# Penetration-depth and critical-field anisotropy of a two-gap metal

## Problem

A crystal of 2H-NbSe₂ is represented by a model metal with two Fermi sheets, $i=1,2$, an inversion centre and uniaxial symmetry about the axis $c$. The axes $a$ and $b$ span the layers. The data are made up for the exercise, so the inferred parameters belong to the model and not to the compound. The premises are:

- Pairing is singlet and weakly coupled, and there is no impurity scattering.
- The interaction is separable, proportional to $\Omega(\mathbf k)\Omega(\mathbf k')$. The gap is then $\Delta=\Psi(T)\,\Omega(\mathbf k)$, and $\Omega$ is a positive constant $\Omega_i$ on each sheet.
- The electrodynamics is local, and the upper critical field is set by orbital motion, without spin splitting.

Brackets $\langle\dots\rangle$ denote the average over the whole Fermi surface, weighted with the density of states, and $\langle\Omega^2\rangle=1$. Brackets $\langle\dots\rangle_i$ denote the average over sheet $i$, which holds the fraction $n_i$ of the total density of states $N$ (both spins). With $\mathbf v$ the Fermi velocity and $\lambda_k$ the penetration depth for currents along axis $k$, define

$$\gamma_\lambda=\frac{\lambda_c}{\lambda_a},\qquad \gamma_H=\frac{B_{c2}^{\parallel a}}{B_{c2}^{\parallel c}},\qquad \gamma_i^2=\frac{\langle v_a^2\rangle_i}{\langle v_c^2\rangle_i}.$$

The transition temperature is $T_c=7.00$ K and the measuring temperature is $T_m=3.50$ K, both taken as free of error. The errors in the table are independent standard deviations.

| Quantity | Symbol | Value |
|---|---|---|
| Larger gap at $T_m$ | $\Delta_1$ | (1.08 ± 0.01) meV |
| Smaller gap at $T_m$ | $\Delta_2$ | (0.53 ± 0.01) meV |
| $\lambda_a^2(0)/\lambda_a^2(T_m)$ | $s$ | 0.757 ± 0.005 |
| $\gamma_\lambda$ for $T\to0$ | $\gamma_0$ | 2.04 ± 0.02 |
| $\gamma_H$ for $T\to T_c$ | $\Gamma$ | 3.05 ± 0.03 |

**(a)** Derive $\gamma_\lambda$ at $T=0$ and at $T_c$, and $\gamma_H$ at $T_c$.

**(b)** Infer the shares of sheet 2 in the in-plane response, in the $c$-axis response and in the density of states. Find $\gamma_1$ and $\gamma_2$.

**(c)** Propagate the errors of the data to first order.

**(d)** Assume in addition that both sheets are spheroids with parabolic dispersion. Find how $\gamma_\lambda$ and $\gamma_H$ change just below $T_c$.

## Solution

SI units are used, and the electron charge is $-e$. Sums over $m$ run over the positive odd integers, so the Matsubara energies are $\omega_m=\pi k_BTm$. Abbreviate

$$\delta=\frac{\Delta}{\pi k_BT},\qquad L=\ln\frac{T_c}{T},\qquad S_3=\sum_m\frac{2}{m^3}=\frac{7\zeta(3)}{4},\qquad S_5=\sum_m\frac{2}{m^5}=\frac{31\zeta(5)}{16}.$$

### (a) The limiting anisotropies

**Penetration depth.** Take a slowly varying vector potential $\mathbf A$ in the gauge where $\Delta$ is real. The clean Eilenberger equations give the Green function and the current

$$g=\frac{\tilde\omega}{\sqrt{\tilde\omega^2+\Delta^2}},\qquad \tilde\omega=\omega_m+ie\,\mathbf v\cdot\mathbf A,\qquad \mathbf j=-2\pi eNk_BT\sum_m\mathrm{Im}\langle\mathbf v\,g\rangle .$$

To first order in $\mathbf A$, $\mathrm{Im}\,g=e\,\mathbf v\cdot\mathbf A\,\Delta^2/(\omega_m^2+\Delta^2)^{3/2}$. Comparison with the London relation $\mu_0j_k=-A_k/\lambda_k^2$ yields

$$\lambda_k^{-2}=\mu_0e^2N\langle v_k^2\,\rho(\delta)\rangle,\qquad \rho(\delta)=2\sum_m\frac{\delta^2}{(m^2+\delta^2)^{3/2}}.\tag{1}$$

For $T\to0$ the sum becomes the integral $\int_0^\infty\Delta^2(\omega^2+\Delta^2)^{-3/2}d\omega=1$, whatever the size of the nonzero gap. For $T\to T_c$, $\rho\to S_3\delta^2$, which is proportional to $\Psi^2\Omega^2$, and $\Psi^2$ cancels in the ratio. With $V_k=\langle\Omega^2v_k^2\rangle$ this is Kogan's result:

$$\gamma_\lambda^2(0)=\frac{\langle v_a^2\rangle}{\langle v_c^2\rangle},\qquad \gamma_\lambda^2(T_c)=\frac{\langle\Omega^2v_a^2\rangle}{\langle\Omega^2v_c^2\rangle}=\frac{V_a}{V_c}.\tag{2}$$

**Upper critical field.** Put $\boldsymbol\Pi=-i\nabla+2e\mathbf A/\hbar$ and $X=\hbar\,\mathbf v\cdot\boldsymbol\Pi/(2\pi k_BT)$. Inversion symmetry removes the odd powers of $X$, and the linearised gap equation reads

$$L\Psi=2\sum_m\Big\langle\Omega^2\Big[\frac1m-\frac{m}{m^2+X^2}\Big]\Big\rangle\Psi=\big\langle\Omega^2(S_3X^2-S_5X^4+\dots)\big\rangle\Psi.\tag{3}$$

Let the field $B$ lie along one axis, and let $j,k$ be the other two. The lowest state is uniform along the field, so the quadratic term is proportional to $V_j\Pi_j^2+V_k\Pi_k^2$. The commutator of $\Pi_j$ and $\Pi_k$ has magnitude $2eB/\hbar$. The operator is therefore a harmonic oscillator with lowest eigenvalue $(2eB/\hbar)\sqrt{V_jV_k}$, and

$$L=S_3h+O(h^2),\qquad h=\frac{e\hbar B\sqrt{V_jV_k}}{2\pi^2k_B^2T^2}.\tag{4}$$

The square root equals $\sqrt{V_aV_c}$ for a field along $a$ and $V_a$ for a field along $c$. At equal $L$ the ratio of the two fields tends to

$$\Gamma=\gamma_H(T_c)=\sqrt{V_a/V_c}=\gamma_\lambda(T_c).$$

The critical-field datum thus supplies the value of $\gamma_\lambda$ at $T_c$.

### (b) Inversion

Define the shares of sheet 2 in the zero-temperature response and in the pairing:

$$x=\frac{n_2\langle v_a^2\rangle_2}{\langle v_a^2\rangle},\qquad y=\frac{n_2\langle v_c^2\rangle_2}{\langle v_c^2\rangle},\qquad w=n_2\Omega_2^2 .$$

The gap ratio $r=\Delta_2/\Delta_1=\Omega_2/\Omega_1$ is independent of temperature by separability. Write $\kappa=1-r^2$. The definitions and Eq. (2) give

$$\gamma_1^2=\gamma_0^2\,\frac{1-x}{1-y},\qquad \gamma_2^2=\gamma_0^2\,\frac xy,\qquad \Gamma^2=\gamma_0^2\,\frac{1-\kappa x}{1-\kappa y}.\tag{5}$$

It follows that

$$\frac{\Gamma^2}{\gamma_0^2}-1=\frac{\kappa(y-x)}{1-\kappa y},\qquad \gamma_1^2-\gamma_2^2=\frac{\gamma_0^2\,(y-x)}{y(1-y)}.$$

A difference between $\Gamma$ and $\gamma_0$ therefore requires both unequal gaps and unequal sheet anisotropies. The data have $r<1$ and $\Gamma>\gamma_0$, so $y>x$: the sheet with the larger gap is the more anisotropic one.

Two further relations hold at $T_m$, namely Eq. (1) and the zero-field gap equation $L=\langle\Omega^2\phi(\delta)\rangle$. With $\rho_i=\rho(\delta_i)$, $\phi_i=\phi(\delta_i)$ and $L_m=\ln(T_c/T_m)$ they read

$$s=(1-x)\rho_1+x\rho_2,\qquad L_m=(1-w)\phi_1+w\phi_2,\qquad \phi(\delta)=2\sum_m\Big[\frac1m-\frac1{\sqrt{m^2+\delta^2}}\Big].\tag{6}$$

These are linear in $x$ and $w$, and the last of Eqs. (5) can be rearranged to be linear in $y$. With $q=\gamma_0^2/\Gamma^2$ the unique solution is

$$x=\frac{\rho_1-s}{\rho_1-\rho_2},\qquad w=\frac{\phi_1-L_m}{\phi_1-\phi_2},\qquad y=\frac{1-q}{\kappa}+qx.\tag{7}$$

The data give $r=0.491$, $\kappa=0.759$, $q=0.447$ and $L_m=0.6931$. The sums take the following values, where $\rho'=\delta\,d\rho/d\delta$ is needed in part (c).

| Sheet | $\delta_i$ | $\rho_i$ | $\phi_i$ | $\rho_i'$ |
|---|---|---|---|---|
| 1 | 1.1398 | 0.8603 | 0.7431 | 0.4238 |
| 2 | 0.5594 | 0.4471 | 0.2704 | 0.5944 |

Equations (7) and (5) then yield

$$x=0.250,\qquad y=0.840,\qquad w=0.106,\qquad \gamma_1=4.41,\qquad \gamma_2=1.11.$$

All three shares lie between 0 and 1, so the solution is admissible. The normalisation of $\Omega$ gives $1-w=n_1\Omega_1^2$, and hence

$$\frac{w}{1-w}=r^2\,\frac{n_2}{1-n_2},\qquad n_2=0.329.\tag{8}$$

At $T=0$ sheet 2 carries most of the $c$-axis response but less than half of the in-plane response. Near $T_c$ its weight relative to sheet 1 is multiplied by $r^2$. This removes a larger fraction of $\lambda_c^{-2}$ than of $\lambda_a^{-2}$ and raises $\gamma_\lambda$. For the measuring temperature, Eq. (1) predicts

$$\gamma_\lambda(T_m)=\gamma_0\sqrt{\frac{s}{(1-y)\rho_1+y\rho_2}}=2.48,$$

which lies between $\gamma_0$ and $\Gamma$.

### (c) Propagation of errors

Termwise differentiation of the sums gives

$$\delta\,\frac{d\phi}{d\delta}=\rho,\qquad \rho'=2\sum_m\frac{\delta^2(2m^2-\delta^2)}{(m^2+\delta^2)^{5/2}}.$$

At fixed temperature $d\ln\delta_i=d\ln\Delta_i$. Differentiating Eqs. (6) and solving for the shifts of the shares gives

$$dx=\frac{(1-x)\rho_1'\,d\ln\Delta_1+x\rho_2'\,d\ln\Delta_2-ds}{\rho_1-\rho_2},$$

$$dw=\frac{(1-w)\rho_1\,d\ln\Delta_1+w\rho_2\,d\ln\Delta_2}{\phi_1-\phi_2}.$$

For $y$, use $dq=2q\,(d\ln\gamma_0-d\ln\Gamma)$ and $d\kappa=-2r^2\,d\ln r$, where $d\ln r=d\ln\Delta_2-d\ln\Delta_1$. Equation (7) gives

$$dy=q\,dx+2q\Big(\frac1\kappa-x\Big)(d\ln\Gamma-d\ln\gamma_0)+\frac{2r^2(1-q)}{\kappa^2}\,d\ln r .$$

Equations (5) and (8) carry these shifts to the remaining parameters:

$$d\ln\gamma_1=d\ln\gamma_0-\frac{dx}{2(1-x)}+\frac{dy}{2(1-y)},\qquad d\ln\gamma_2=d\ln\gamma_0+\frac{dx}{2x}-\frac{dy}{2y},$$

$$\frac{dw}{w(1-w)}=\frac{dn_2}{n_2(1-n_2)}+2\,d\ln r.\tag{9}$$

The shares $x$ and $y$ depend on common data, so their errors are correlated. Each datum is therefore raised by one standard deviation in turn, and its signed effect is followed through the whole chain. The five independent effects are then added in quadrature.

| Datum raised | $dx$ | $dy$ | $dw$ | $d\ln\gamma_1$ (%) | $d\ln\gamma_2$ (%) |
|---|---|---|---|---|---|
| $\Delta_1$ | 0.0071 | -0.0011 | 0.0151 | -0.8 | 1.5 |
| $\Delta_2$ | 0.0068 | 0.0117 | 0.0019 | 3.2 | 0.7 |
| $s$ | -0.0121 | -0.0054 | 0 | -0.9 | -2.1 |
| $\gamma_0$ | 0 | -0.0094 | 0 | -1.9 | 1.5 |
| $\Gamma$ | 0 | 0.0094 | 0 | 2.9 | -0.6 |
| Quadrature sum | 0.0156 | 0.0186 | 0.0152 | 4.9 | 3.1 |

**The inferred parameters are**

$$x=0.250\pm0.016,\qquad y=0.840\pm0.019,\qquad n_2=0.33\pm0.04,$$

$$\gamma_1=4.41\pm0.22,\qquad \gamma_2=1.11\pm0.03.$$

The largest contribution to the error of $\gamma_2$ comes from $s$. The two largest for $\gamma_1$ come from $\Delta_2$ and $\Gamma$, whose effects on $y$ are divided by $2(1-y)$.

The sensitivity to $\Gamma$ has a closed form. By Eq. (5), $y$ reaches 1 when $\Gamma$ reaches $\Gamma_{\max}=\gamma_0\sqrt{1-\kappa x}/r=3.74$. Substituting $1-y=[q(1-\kappa x)-r^2]/\kappa$ into the differentials gives

$$\frac{\partial\ln\gamma_1}{\partial\ln\Gamma}=\frac{1}{1-\Gamma^2/\Gamma_{\max}^2}=2.98.$$

The amplification diverges as $\Gamma\to\Gamma_{\max}$. With the other data fixed, a value above $\Gamma_{\max}$ would require $y>1$ and would contradict the model.

### (d) Separation below the transition

Let $\tilde x$ and $\tilde y$ be the shares of sheet 2 in $V_a$ and $V_c$:

$$\tilde x=\frac{r^2x}{1-\kappa x}=0.074,\qquad \tilde y=\frac{r^2y}{1-\kappa y}=0.558.$$

Put $K=S_5/S_3^2=0.454$. All expansions below are to first order in $L$.

**Penetration depth.** For small $\delta$, $\phi=S_3\delta^2/2+\dots$, so the gap equation gives $\delta_1^2=2L/[S_3(1-\kappa w)]$. Also $\rho=S_3\delta^2-\tfrac32S_5\delta^4+\dots$. The second term multiplies the leading value of $\lambda_a^{-2}$ by $1-\tfrac32(S_5/S_3)\,\delta_1^2(1-\kappa\tilde x)$, and that of $\lambda_c^{-2}$ by the same expression with $\tilde y$. Half the logarithm of the ratio is

$$\ln\frac{\gamma_\lambda}{\Gamma}=-\frac{3K}{2}\,\frac{\kappa(\tilde y-\tilde x)}{1-\kappa w}\,L.\tag{10}$$

**Critical field.** Treat the quartic term of Eq. (3) as a perturbation, and write $p_k=v_k^2/V_k$. In the oscillator ground state $X$ has a Gaussian distribution with variance $h(p_j+p_k)/2$, and its fourth moment is three times the squared variance. Hence

$$L=S_3h-\tfrac34S_5h^2\langle\Omega^2(p_j+p_k)^2\rangle,\qquad h=\frac{L}{S_3}\Big[1+\tfrac34KL\,\langle\Omega^2(p_j+p_k)^2\rangle\Big].$$

On a parabolic spheroid each velocity component is proportional to the matching component of a unit vector $\mathbf u$ distributed uniformly over the sphere. The averages of $u_j^4$ and $u_j^2u_k^2$ are $1/5$ and $1/15$. With $P_i=\langle p_a\rangle_i$ and $Q_i=\langle p_c\rangle_i$, the sheet average of $(p_j+p_k)^2$ is $\tfrac35(3P_i^2+2P_iQ_i+3Q_i^2)$ for a field along $a$ and $\tfrac{24}{5}P_i^2$ for a field along $c$. Their difference is $\tfrac35(Q_i-P_i)(3Q_i+5P_i)$.

The sheets enter with weights $1-w$ and $w$, and

$$P_1=\frac{1-\tilde x}{1-w},\qquad Q_1=\frac{1-\tilde y}{1-w},\qquad P_2=\frac{\tilde x}{w},\qquad Q_2=\frac{\tilde y}{w}.$$

By Eq. (4), $\gamma_H/\Gamma$ is the ratio of the values of $h$ for the two field directions. Summing over the sheets gives

$$\ln\frac{\gamma_H}{\Gamma}=\frac{9K}{20}\,\frac{(\tilde y-\tilde x)\,D}{w(1-w)}\,L,\qquad D=3\tilde y+5\tilde x-8w.\tag{11}$$

**Values and errors.** The pairs $(\tilde x,x)$ and $(\tilde y,y)$ obey the same relation as $(w,n_2)$ in Eq. (8), so Eq. (9) supplies their shifts. The factors that fix the signs in Eqs. (10) and (11) are

$$\tilde y-\tilde x=0.48\pm0.04,\qquad D=1.20\pm0.19.$$

Both are positive by more than four standard deviations. Logarithmic differentiation of the two coefficients of $L$, with the five shifts of part (c), gives the errors of the slopes at $T_c$:

$$\frac{d\ln\gamma_\lambda}{dL}=-0.27\pm0.02,\qquad \frac{d\ln\gamma_H}{dL}=1.3\pm0.4.$$

In this model the two anisotropies share the value $\Gamma=3.05$ at $T_c$ and separate on cooling, with $\gamma_H$ rising and $\gamma_\lambda$ falling. At $T=0$ the penetration-depth anisotropy reaches $\gamma_0=2.04$, which is fixed by the Fermi velocities and the densities of states and is independent of the gaps.

The two anisotropies leave $\Gamma$ in opposite directions, and $\gamma_\lambda$ falls through 2.48 at $T_m$ before it levels off at $\gamma_0$. The full curve, plotted against $T/T_c$, follows from Eq. (1) and the gap equation with $r$, $x$, $y$ and $w$ fixed at the values of part (b). The straight lines are the tangents at $T_c$ given by Eqs. (10) and (11), and they represent the anisotropies only close to the transition.

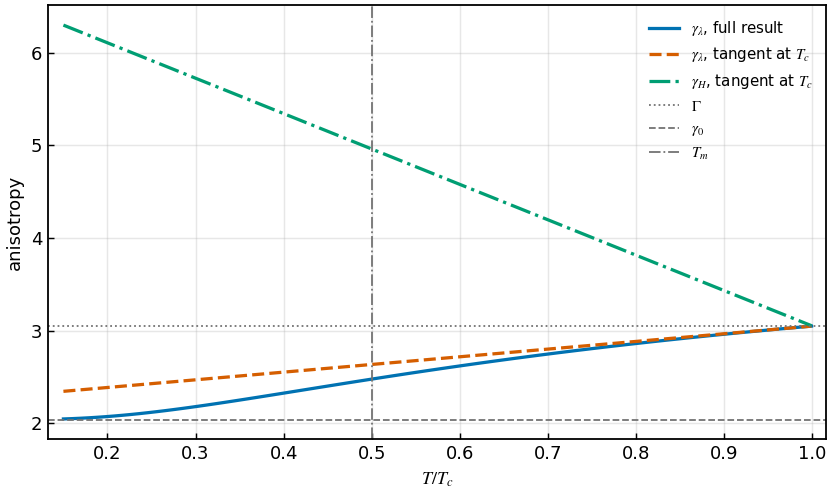

